## Worked problem: how tall may a barrierless molybdenum via be?

### Statement

A vertical via joins a lower metal line to an upper one. Two constructions are compared between the same two horizontal planes, a distance $h$ apart, with the same cross-sectional area $A$.

* **Copper via.** A conducting barrier of thickness $t$ covers the bottom of the via. Copper fills the remaining height $h-t$, so the barrier lies inside the height $h$ and $h\ge t$.
* **Prefilled via.** Molybdenum fills the whole height $h$. The barrier has been removed.

The following premises hold in both constructions.

1. The current is steady, vertical and uniform over the area $A$.
2. Each material is ohmic, with a resistivity that does not depend on $h$ or $t$.
3. There is no barrier on the sidewalls, so copper and molybdenum both occupy the full area $A$.
4. Interfaces add no resistance. This premise is relaxed in part (c).
5. The conductors below the lower plane and above the upper plane are the same in both constructions.

The three resistivities are assumed parameters of a model via. The numerical results therefore belong to this model. Resistivities are given in $\Omega\,\mathrm{nm}$, where $10\ \Omega\,\mathrm{nm}=1\ \mu\Omega\,\mathrm{cm}$.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Barrier thickness | $t$ | 2 nm | given |
| Via height | $h$ | 30 nm | given |
| Side of the square cross section | $w$ | 15 nm | given |
| Resistivity of the copper fill | $\rho_{\mathrm{Cu}}$ | 60 Ω nm | assumed |
| Resistivity of the molybdenum fill | $\rho_{\mathrm{M}}$ | 120 Ω nm | assumed |
| Resistivity of the barrier | $\rho_{\mathrm{b}}$ | 2000 Ω nm | assumed |

**(a)** Derive the height below which the prefilled via has the lower resistance, and evaluate it.

**(b)** Find both resistances at the given height.

**(c)** Suppose that the prefilled via has an extra interface resistance. How large may it be before the advantage at the given height is lost?

**(d)** At the given height, find the largest fill resistivity with which a prefill still matches copper. Then return to the original fill and find the barrier thickness at which the copper via matches the prefill.

**(e)** Determine how the height limit responds to small relative changes in each resistivity. Evaluate the limit again for a molybdenum resistivity raised by 10 %.

### Solution

#### (a) The height limit

Let $z$ be the distance above the lower plane and $I$ the current. The current density is $J=I/A$ at every height. Ohm's law gives the magnitude of the field as $E(z)=\rho(z)J$, and the voltage across the via is the integral of this field. Hence

$$
R=\frac{1}{I}\int_0^h \rho(z)\,\frac{I}{A}\,dz
=\frac{1}{A}\int_0^h\rho(z)\,dz .
$$

In the copper via, $\rho=\rho_{\mathrm b}$ for $0<z<t$ and $\rho=\rho_{\mathrm{Cu}}$ for $t<z<h$. In the prefilled via, $\rho=\rho_{\mathrm M}$ throughout. The two resistances are

$$
R_{\mathrm{Cu}}=\frac{\rho_{\mathrm b}t+\rho_{\mathrm{Cu}}(h-t)}{A},
\qquad
R_{\mathrm M}=\frac{\rho_{\mathrm M}h}{A}.
$$

The prefill wins when $R_{\mathrm M}<R_{\mathrm{Cu}}$. The common positive factor $1/A$ cancels:

$$
\rho_{\mathrm M}h<\rho_{\mathrm b}t+\rho_{\mathrm{Cu}}h-\rho_{\mathrm{Cu}}t .
$$

Collecting the terms in $h$ on the left gives

$$
h(\rho_{\mathrm M}-\rho_{\mathrm{Cu}})
<t(\rho_{\mathrm b}-\rho_{\mathrm{Cu}}).
$$

For $\rho_{\mathrm M}>\rho_{\mathrm{Cu}}$, division by the positive difference preserves the inequality:

$$
\boxed{\,h<h^*,\qquad
h^*=t\,\frac{\rho_{\mathrm b}-\rho_{\mathrm{Cu}}}
{\rho_{\mathrm M}-\rho_{\mathrm{Cu}}}\,}
$$

At $h=h^*$ the two resistances are equal, so $h^*$ is an upper bound that the winning heights do not include.

The geometry also requires $h\ge t$. Subtracting $t$ from the limit gives

$$
h^*-t=t\,\frac{\rho_{\mathrm b}-\rho_{\mathrm M}}
{\rho_{\mathrm M}-\rho_{\mathrm{Cu}}}.
$$

A range of winning heights $t\le h<h^*$ therefore exists if $\rho_{\mathrm b}>\rho_{\mathrm M}>\rho_{\mathrm{Cu}}$. The condition $\rho_{\mathrm b}>\rho_{\mathrm{Cu}}$ by itself makes $h^*$ positive, but it does not make $h^*$ larger than $t$. The assumed resistivities satisfy the full ordering.

With the data,

$$
h^*=(2\ \mathrm{nm})\,
\frac{(2000-60)\ \Omega\,\mathrm{nm}}
{(120-60)\ \Omega\,\mathrm{nm}}
=64.7\ \mathrm{nm}.
$$

The given height of 30 nm lies below this limit, so the prefilled via has the lower resistance.

#### (b) The two resistances

The cross-sectional area is $A=w^2=$ 225 nm². For the copper via,

$$
R_{\mathrm{Cu}}=
\frac{(2000\ \Omega\,\mathrm{nm})(2\ \mathrm{nm})
+(60\ \Omega\,\mathrm{nm})(30-2)\ \mathrm{nm}}
{225\ \mathrm{nm}^2}
=25.2\ \Omega .
$$

For the prefilled via,

$$
R_{\mathrm M}=
\frac{(120\ \Omega\,\mathrm{nm})(30\ \mathrm{nm})}
{225\ \mathrm{nm}^2}
=16\ \Omega .
$$

The difference is $R_{\mathrm{Cu}}-R_{\mathrm M}=$ 9.24 Ω. The barrier term $\rho_{\mathrm b}t/A$ contributes 70.4 % of the copper via's resistance.

The definition of $h^*$ puts the difference into a compact form:

$$
R_{\mathrm{Cu}}-R_{\mathrm M}
=\frac{t(\rho_{\mathrm b}-\rho_{\mathrm{Cu}})
-h(\rho_{\mathrm M}-\rho_{\mathrm{Cu}})}{A}
=\frac{\rho_{\mathrm M}-\rho_{\mathrm{Cu}}}{A}\,(h^*-h).
$$

Each added nanometre of height reduces the prefill's advantage by $(\rho_{\mathrm M}-\rho_{\mathrm{Cu}})/A$ times one nanometre, which is 0.267 Ω. The area sets the size of the advantage, but it does not enter $h^*$.

The plot below shows both resistances against the via height $h$, with the barrier thickness fixed at 2 nm, the side of the cross section at 15 nm and the three resistivities at their assumed values. The copper line starts higher because of the barrier but rises less steeply, so the gap between the lines closes at $h^*=$ 64.7 nm. Above this height the copper via has the lower resistance.

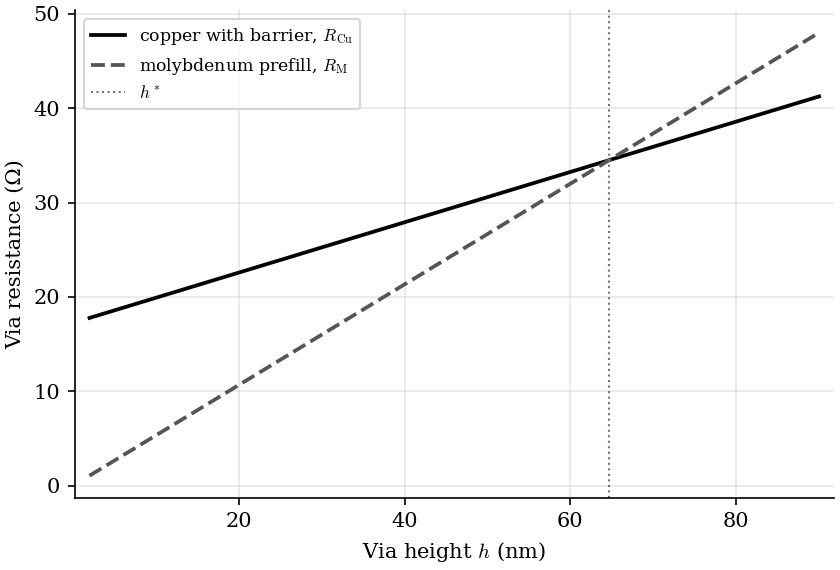

#### (c) Allowance for an extra interface resistance

Let $r$ be the interface resistance times area that the prefilled via has in excess of the copper via. Its unit is that of resistance times area. The prefilled resistance becomes $(\rho_{\mathrm M}h+r)/A$, and the winning condition becomes

$$
\rho_{\mathrm M}h+r<\rho_{\mathrm b}t+\rho_{\mathrm{Cu}}(h-t).
$$

Solving for $r$ gives

$$
r<r_{\max}
=t(\rho_{\mathrm b}-\rho_{\mathrm{Cu}})
-h(\rho_{\mathrm M}-\rho_{\mathrm{Cu}})
=(\rho_{\mathrm M}-\rho_{\mathrm{Cu}})(h^*-h).
$$

At the given height,

$$
r_{\max}=(120-60)\ \Omega\,\mathrm{nm}
\times(64.7-30)\ \mathrm{nm}
=2080\ \Omega\,\mathrm{nm}^2 .
$$

In another unit this is 2.08 × 10⁻¹¹ Ω cm². Solving the same condition for the height gives the limit with the interface included:

$$
h<\frac{t(\rho_{\mathrm b}-\rho_{\mathrm{Cu}})-r}
{\rho_{\mathrm M}-\rho_{\mathrm{Cu}}}.
$$

This expression shows why premise 5 matters. Suppose that, in the prefilled construction alone, a barrier of the same thickness $t$ and resistivity $\rho_{\mathrm b}$ replaces copper just above the upper plane, in a current path of area $A$. The excess is then $r=t(\rho_{\mathrm b}-\rho_{\mathrm{Cu}})$, and the height limit becomes zero. Moving the barrier from the bottom of the via to its top thus leaves no height at which this prefill wins. 

#### (d) Limits on the fill and on the barrier

At fixed $h$ and $t$, equality of the two resistances defines the largest permissible fill resistivity:

$$
\rho_{\mathrm M,\max}
=\rho_{\mathrm{Cu}}+\frac{t}{h}(\rho_{\mathrm b}-\rho_{\mathrm{Cu}}).
$$

The data give

$$
\rho_{\mathrm M,\max}
=60\ \Omega\,\mathrm{nm}
+\frac{2\ \mathrm{nm}}{30\ \mathrm{nm}}
(2000-60)\ \Omega\,\mathrm{nm}
=189\ \Omega\,\mathrm{nm}.
$$

A fill with a resistivity below this value wins at the given height.

Now restore the original $\rho_{\mathrm M}$ and let the barrier thickness vary. Equality occurs at

$$
t_{\mathrm{eq}}
=h\,\frac{\rho_{\mathrm M}-\rho_{\mathrm{Cu}}}
{\rho_{\mathrm b}-\rho_{\mathrm{Cu}}}
=(30\ \mathrm{nm})\,
\frac{(120-60)\ \Omega\,\mathrm{nm}}
{(2000-60)\ \Omega\,\mathrm{nm}}
=0.928\ \mathrm{nm}.
$$

Since $R_{\mathrm{Cu}}$ increases with $t$ when $\rho_{\mathrm b}>\rho_{\mathrm{Cu}}$, a barrier thinner than $t_{\mathrm{eq}}$ gives the advantage back to copper. The given barrier is thicker than $t_{\mathrm{eq}}$, in agreement with part (a).

#### (e) Response to the resistivities

Define the logarithmic sensitivity $S_i=(\rho_i/h^*)\,\partial h^*/\partial\rho_i$, with the other resistivities and $t$ held fixed. To first order, a small relative change in $\rho_i$ changes $h^*$ by $S_i$ times that relative change. Differentiation of the boxed formula gives

$$
S_{\mathrm M}=-\frac{\rho_{\mathrm M}}{\rho_{\mathrm M}-\rho_{\mathrm{Cu}}},
\qquad
S_{\mathrm b}=\frac{\rho_{\mathrm b}}{\rho_{\mathrm b}-\rho_{\mathrm{Cu}}},
$$

$$
S_{\mathrm{Cu}}=
\frac{\rho_{\mathrm{Cu}}(\rho_{\mathrm b}-\rho_{\mathrm M})}
{(\rho_{\mathrm M}-\rho_{\mathrm{Cu}})(\rho_{\mathrm b}-\rho_{\mathrm{Cu}})}.
$$

The values are $S_{\mathrm M}=-2$, $S_{\mathrm b}=1.03$ and $S_{\mathrm{Cu}}=0.969$. The three sensitivities sum to zero, because multiplying all resistivities by one factor leaves $h^*$ unchanged. Of the three, $S_{\mathrm M}$ has the largest magnitude for these data.

For the finite increase of 10 % in $\rho_{\mathrm M}$, the boxed formula is evaluated directly with the new resistivity of 132 Ω nm:

$$
h^*_{\mathrm{new}}
=(2\ \mathrm{nm})\,
\frac{(2000-60)\ \Omega\,\mathrm{nm}}
{(132-60)\ \Omega\,\mathrm{nm}}
=53.9\ \mathrm{nm}.
$$

The limit falls by 16.7 %. It remains above the given height, so the prefilled via still wins.

### Results

| Quantity | Value |
|---|---|
| Height limit $h^*$ | 64.7 nm |
| Copper via resistance $R_{\mathrm{Cu}}$ | 25.2 Ω |
| Prefilled via resistance $R_{\mathrm M}$ | 16 Ω |
| Interface allowance $r_{\max}$ | 2080 Ω nm² |
| Largest fill resistivity $\rho_{\mathrm M,\max}$ | 189 Ω nm |
| Barrier thickness at equality $t_{\mathrm{eq}}$ | 0.928 nm |
| Height limit with the raised $\rho_{\mathrm M}$ | 53.9 nm |